# Kelvin humidity limit for capillary-free release

A polysilicon beam hangs above a substrate after the oxide beneath it has been etched away and the etch gas removed. The gap now contains water vapour. This page derives the vapour pressure below which a liquid bridge between beam and substrate cannot persist:

$$\frac{p}{p_\mathrm{sat}}<x_K=\exp\!\left[-\frac{2\gamma V_m\cos\theta}{gRT}\right].$$

Here $p$ is the water vapour pressure in the gap, $p_\mathrm{sat}$ the saturation pressure over a flat liquid surface, $\gamma$ the liquid–vapour surface tension, $V_m$ the molar volume of the liquid, $\theta$ the contact angle measured through the liquid, $g$ the gap height and $T$ the temperature.

## Premises

1. Beam and substrate are rigid, flat, smooth and parallel. The outline of the beam, projected onto the substrate, is convex.
2. The liquid is a bounded body inside the gap, under the beam. It does not touch the anchor, so no corner is involved.
3. Vapour and liquid are the same pure substance. The temperature is uniform, and a large reservoir fixes the vapour pressure $p$ throughout the gap.
4. The vapour is an ideal gas and the liquid is incompressible. The ratio of their molar volumes at saturation, $\beta=V_m p_\mathrm{sat}/(RT)$, is less than 1.
5. Interfaces are sharp and have constant tensions. Adsorbed films and gravity are left out of the model.
6. Both walls obey Young's equation, $\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta$, with $0<\theta<\pi/2$. The subscripts mean solid–vapour and solid–liquid.

We write $x=p/p_\mathrm{sat}$ and consider $0<x<1$.

## Step 1: pressure of the liquid

At constant temperature, the chemical potential of a pure substance changes by $d\mu=V\,dP$, where $V$ is its molar volume. Vapour and liquid have the same chemical potential $\mu_\mathrm{sat}$ at $p_\mathrm{sat}$. Integrating from there gives

$$\mu_v=\mu_\mathrm{sat}+RT\ln x,\qquad \mu_l=\mu_\mathrm{sat}+V_m(P_l-p_\mathrm{sat}).$$

Liquid that exchanges molecules with the reservoir has $\mu_l=\mu_v$. Its pressure is therefore

$$P_l=p_\mathrm{sat}+\frac{RT}{V_m}\ln x.$$

Define the pressure deficit of the liquid as $\Delta=p-P_l$. Then

$$\Delta(x)=\frac{RT}{V_m}\left[-\ln x-\beta(1-x)\right].$$

Its derivative is $-(RT/V_m)(1/x-\beta)$. This is negative because $1/x>1>\beta$. Drier vapour thus means a larger deficit.

## Step 2: cost of a liquid body

At fixed temperature, chemical potential and total volume, a spontaneous change lowers the grand potential $\Omega$. A bulk fluid of volume $V$ and pressure $P$ contributes $-PV$.

Let a liquid body have volume $V$, liquid–vapour area $S$ and total wetted wall area $A$, counted over both walls. Compared with a gap full of vapour, its grand potential is

$$\Omega=\Delta V+\gamma S-\gamma\cos\theta\,A.$$

The first term replaces vapour at $p$ by liquid at $P_l$. The second creates the free surface. The third replaces solid–vapour by solid–liquid contact, with Young's equation inserted.

## Step 3: squeeze the body sideways

Place the origin at a point under the beam and let $z$ run from 0 at the substrate to $g$ at the beam. Scale the two lateral coordinates by $\lambda$ and leave $z$ unchanged. For $\lambda<1$ the body stays under the beam, because the outline is convex.

Volume and wetted area both scale as $\lambda^2$. For the free surface, let $\mathbf n$ be the unit normal pointing out of the liquid. The area vector $\mathbf n\,dS$ transforms with the cofactor matrix of the scaling, $\mathrm{diag}(\lambda,\lambda,\lambda^2)$. Hence

$$S(\lambda)=\int\lambda\sqrt{1-n_z^2+\lambda^2n_z^2}\;dS,\qquad \left.\frac{dS}{d\lambda}\right|_{1}=\int(1+n_z^2)\,dS.$$

The grand potential therefore changes at the rate

$$\left.\frac{d\Omega}{d\lambda}\right|_{1}=2\Delta V-2\gamma\cos\theta\,A+\gamma\int(1+n_z^2)\,dS.$$

The wetted area enters with a negative sign, so the sign of the whole is not yet clear. The next step relates $A$ to $V$.

## Step 4: relate wetted area to volume

Take the vertical vector field $u(z)\,\hat{\mathbf z}$ with

$$u(z)=\cos\theta\left(\frac{2z}{g}-1\right).$$

Its divergence is $2\cos\theta/g$. On the beam, the normal out of the liquid is $+\hat{\mathbf z}$ and $u=\cos\theta$. On the substrate, the normal is $-\hat{\mathbf z}$ and $u=-\cos\theta$. The outward flux per unit wetted area is $\cos\theta$ on both walls. The divergence theorem then gives

$$\frac{2\cos\theta}{g}V=\cos\theta\,A+\int u\,n_z\,dS.$$

Solve for $\cos\theta\,A$, insert it into the rate of Step 3, and use

$$1+n_z^2+2un_z=(1-u^2)+(n_z+u)^2.$$

The result is

$$\left.\frac{d\Omega}{d\lambda}\right|_{1}=2(\Delta-\Delta_g)V+\gamma\int\left[(1-u^2)+(n_z+u)^2\right]dS,\qquad \Delta_g=\frac{2\gamma\cos\theta}{g}.$$

Since $|u|\le\cos\theta<1$, the integral is not negative.

## Step 5: no bridge below the limit

Suppose $\Delta>\Delta_g$. Then $d\Omega/d\lambda>0$ for every liquid body allowed by the premises, whatever its shape. A small sideways contraction lowers $\Omega$, so the body is not at a minimum, not even a local one.

The contracted body is again an allowed body, so the same inequality applies to it. The grand potential falls all the way as $\lambda\to0$, where $V$, $A$ and $S$ vanish. A bridge left in the gap therefore has a path to complete evaporation without a barrier. Since $\Omega$ ends at zero after falling, it was positive at the start: every bridge costs more than a gap full of vapour.

## Step 6: the limit is sharp for walls of unlimited extent

Now suppose $\Delta<\Delta_g$. Consider a trial bridge in the form of an upright disc of radius $a$. It has $V=\pi a^2g$, $A=2\pi a^2$ and $S=2\pi ag$, so

$$\Omega=-\pi a^2g(\Delta_g-\Delta)+2\pi ag\gamma.$$

This is negative for $a>2\gamma/(\Delta_g-\Delta)$. If such a disc fits under the beam, a bridge is favoured over vapour. The condition $\Delta=\Delta_g$ is thus the true boundary for walls of unlimited extent. Under a narrow beam, $\Delta>\Delta_g$ remains sufficient to exclude bridges.

The boundary also has a mechanical reading. A long, straight meniscus is a circular arc of radius $r$ that meets both walls at angle $\theta$. It spans the height $g=2r\cos\theta$. Laplace's law gives the pressure drop $\gamma/r=2\gamma\cos\theta/g$, which equals $\Delta_g$.

## Step 7: from pressure deficit to humidity

Let $x_*$ be the humidity at which $\Delta(x_*)=\Delta_g$. With

$$\kappa=\frac{2\gamma V_m\cos\theta}{gRT},$$

the condition becomes

$$-\ln x_*=\kappa+\beta(1-x_*).$$

The last term is positive, so $x_*<e^{-\kappa}$. For a lower bound, use $1-x_*\le-\ln x_*$. This gives $-\ln x_*\,(1-\beta)\le\kappa$, and therefore

$$e^{-\kappa/(1-\beta)}\le x_*<e^{-\kappa}.$$

As $\beta\to0$ with $\kappa$ fixed, both bounds meet. In this limit, where the molar volume of the liquid is neglected against that of the vapour,

$$\boxed{x_*=x_K=\exp\!\left[-\frac{2\gamma V_m\cos\theta}{gRT}\right]}$$

Because $\Delta$ decreases with $x$, the bridge-free condition $\Delta>\Delta_g$ means $x<x_*$. If $\beta$ is kept, $x<e^{-\kappa/(1-\beta)}$ is a sufficient condition.

The same result can be read as a limit on the gap. At a given humidity $x<1$, and again for $\beta\to0$, bridges are excluded if

$$g>\frac{2\gamma V_m\cos\theta}{RT\ln(1/x)}.$$

## Beam and substrate with different contact angles

Let the substrate have contact angle $\theta_1$ and the beam $\theta_2$, with $\cos\theta_1+\cos\theta_2>0$. In Step 4, replace $u$ by the linear function that runs from $-\cos\theta_1$ at $z=0$ to $\cos\theta_2$ at $z=g$. Its divergence is $(\cos\theta_1+\cos\theta_2)/g$, and $|u|\le1$ still holds. The argument goes through with

$$2\cos\theta\;\longrightarrow\;\cos\theta_1+\cos\theta_2.$$

## Numerical illustration: a 100 nm gap

The gap below the polysilicon beam is 100 nm high and the temperature is 300 K. Water is represented by a model liquid with these assumed parameters:

- surface tension $\gamma$: 0.07 N/m
- molar volume $V_m$: 18 cm³/mol
- saturation pressure $p_\mathrm{sat}$: 3500 Pa
- contact angle $\theta$ on both walls: 30 degrees

The pressure deficit at the limit is $\Delta_g$ = 1.21 MPa. The liquid pressure there is −1.21 MPa; its negative sign means that the liquid is under tension.

The exponent is $\kappa$ = 0.00875, which gives

$$x_K=e^{-\kappa},$$

with the value 0.9913, or a relative humidity of 99.13 %. A vapour pressure at least 31 Pa below saturation therefore excludes bridges.

The volume ratio is $\beta$ = 2.5 × 10⁻⁵. The two bounds of Step 7 differ by 2.2 × 10⁻⁷ in relative humidity expressed as a fraction, so neglecting $\beta$ does not alter the printed limit. For this model, keeping the humidity in the gap below 99.12 %, the limit rounded down, excludes capillary bridges.

Contact angles of 30, 60 and 80 degrees on both walls are compared through the humidity limit $x_K$ they set at each gap height $g$, with $T$ = 300 K, $\gamma$ = 0.07 N/m and $V_m$ = 18 cm³/mol held fixed. The smallest angle gives the lowest limit at every gap, and the curves draw together towards saturation as the gap widens. At 30 degrees, narrowing the gap from 100 nm to 10 nm lowers the limit from 0.991 to 0.916.

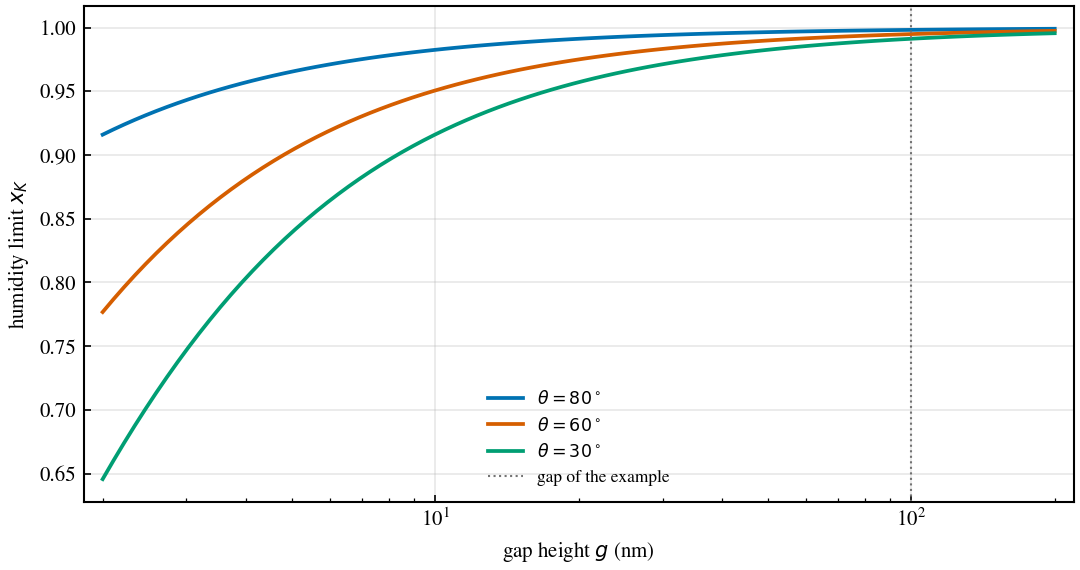

